\section*{Is the order parameter uniform along a lasso?}

\textbf{Student:} The arm of a superconducting lasso carries no current. Why should it affect the transition in a magnetic flux?

\textbf{Lecturer:} Take a loop of radius $R$ and circumference $C=2\pi R$, with an arm of length $L$. Both are one-dimensional wires of equal cross-section, and the arm's free end is insulated. Write $\varphi=2\pi\Phi/\Phi_0$ with $\Phi_0=h/2e$ and $0<\varphi<\pi$, and $k=1/\xi(T)$ with $k^2=(1-T/T_c)/\xi(0)^2$. The linearized Ginzburg--Landau equation is $-D^2\psi=k^2\psi$, where $D=d/ds-i\varphi/C$ on the loop and $D=d/ds$ on the arm. At the node $\psi$ is continuous and the outgoing derivatives $D\psi$ sum to zero. Multiplying by $\psi^*$ and integrating by parts gives
\begin{equation}
k^2=\frac{\int_{\rm loop}|D\psi|^2ds+\int_{\rm arm}|D\psi|^2ds}{\int_{\rm loop}|\psi|^2ds+\int_{\rm arm}|\psi|^2ds}.
\end{equation}
Now assume that $\psi$ is constant:
\begin{equation}
k_0^2=\frac{\varphi^2/C}{C+L}=\frac{\varphi^2}{C(C+L)}.
\end{equation}
The arm enters the denominator alone. A bare loop has $k^2=\varphi^2/C^2$, so the arm multiplies the depression of $T_c$ by $C/(C+L)$.

\textbf{Student:} But a constant $\psi$ doesn't solve your equation. The loop demands $k=\varphi/C$, the arm $k=0$.

\textbf{Lecturer:} Correct, so it is a trial function. The smallest $k^2$ is the minimum of the quotient over continuous $\psi$; uniformity therefore cannot underestimate the depression. To drop it, solve each wire with the node value $\psi_0$. The outgoing derivatives are
\begin{equation}
\begin{aligned}
\text{loop, both ends:}&\quad 2k\psi_0\,\frac{\cos\varphi-\cos kC}{\sin kC},\\
\text{arm:}&\quad k\psi_0\tan kL.
\end{aligned}
\end{equation}
Setting their sum to zero gives the phase boundary, its smallest positive root $k$ marking the transition:
\begin{equation}
\cos\varphi=\cos kC-\tfrac12\sin kC\,\tan kL .
\end{equation}

\textbf{Student:} Then where is the correction?

\textbf{Lecturer:} In the fourth order. Expanding both sides,
\begin{equation}
\begin{aligned}
1-\frac{\varphi^2}{2}+\frac{\varphi^4}{24}={}&1-\frac{C(C+L)}{2}k^2\\
&+\frac{C^4+2C^3L-4CL^3}{24}k^4+\dots
\end{aligned}
\end{equation}
The second order returns $k_0^2$. Insert $k^2=k_0^2(1-\delta)$ and collect $\varphi^4$:
\begin{equation}
\frac{\delta\varphi^2}{2}=\frac{\varphi^4}{24}\left[1-\frac{C^4+2C^3L-4CL^3}{C^2(C+L)^2}\right],
\end{equation}
\begin{equation}
\delta=\frac{\varphi^2L^2(C+4L)}{12\,C(C+L)^2}.
\end{equation}
It vanishes for $L=0$, where a constant $\psi$ does solve the equation.

\textbf{Student:} Does it matter for an aluminium lasso with a one-micron loop?

\textbf{Lecturer:} Model it by these wires, with loop diameter 1000 nm, an assumed arm length of 2000 nm and $\Phi=0.25\,\Phi_0$. The ratio $\delta$ contains no material constant. The uniform factor is $C/(C+L)=0.611$. The first correction is $\delta=11.0\,\%$, lowering the factor to 0.544.

\textbf{Student:} And if I distrust the expansion?

\textbf{Lecturer:} The root of the full boundary equation lies 12.4\,\% below $k_0^2$, giving a factor of 0.535. The first correction thus has the right sign and supplies 88.7\,\% of the full shift. On the arm, $|\psi|$ grows from the node to the free end by a factor $1/\cos kL=1.34$: the condensate gathers where no current flows, and the flux depresses $T_c$ less than the uniform estimate says.

The flux $\Phi$ is varied in the plot, with the loop diameter fixed at 1000 nm and the arm length at 2000 nm; the curves give the factor by which the arm multiplies the bare loop's depression of $T_c$. At small flux all three meet. As the flux grows, the full result falls ever further below the uniform estimate, and the first correction follows it at first but then remains visibly too high.

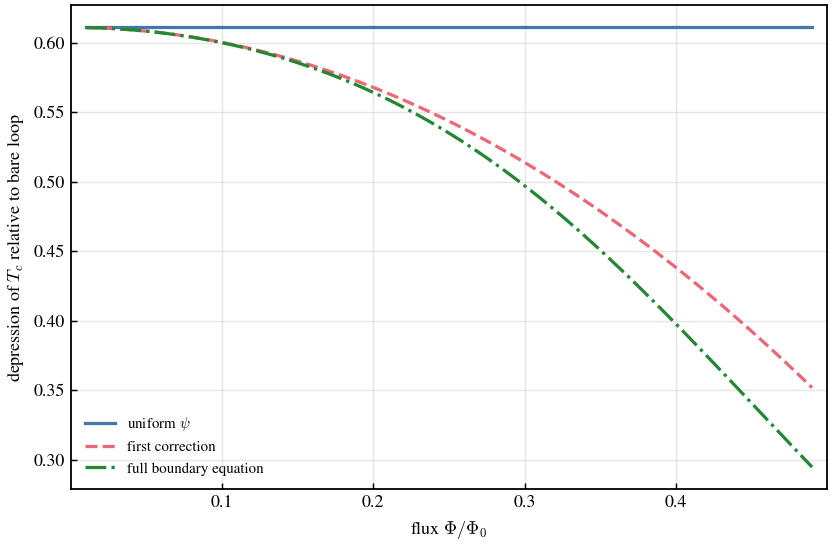

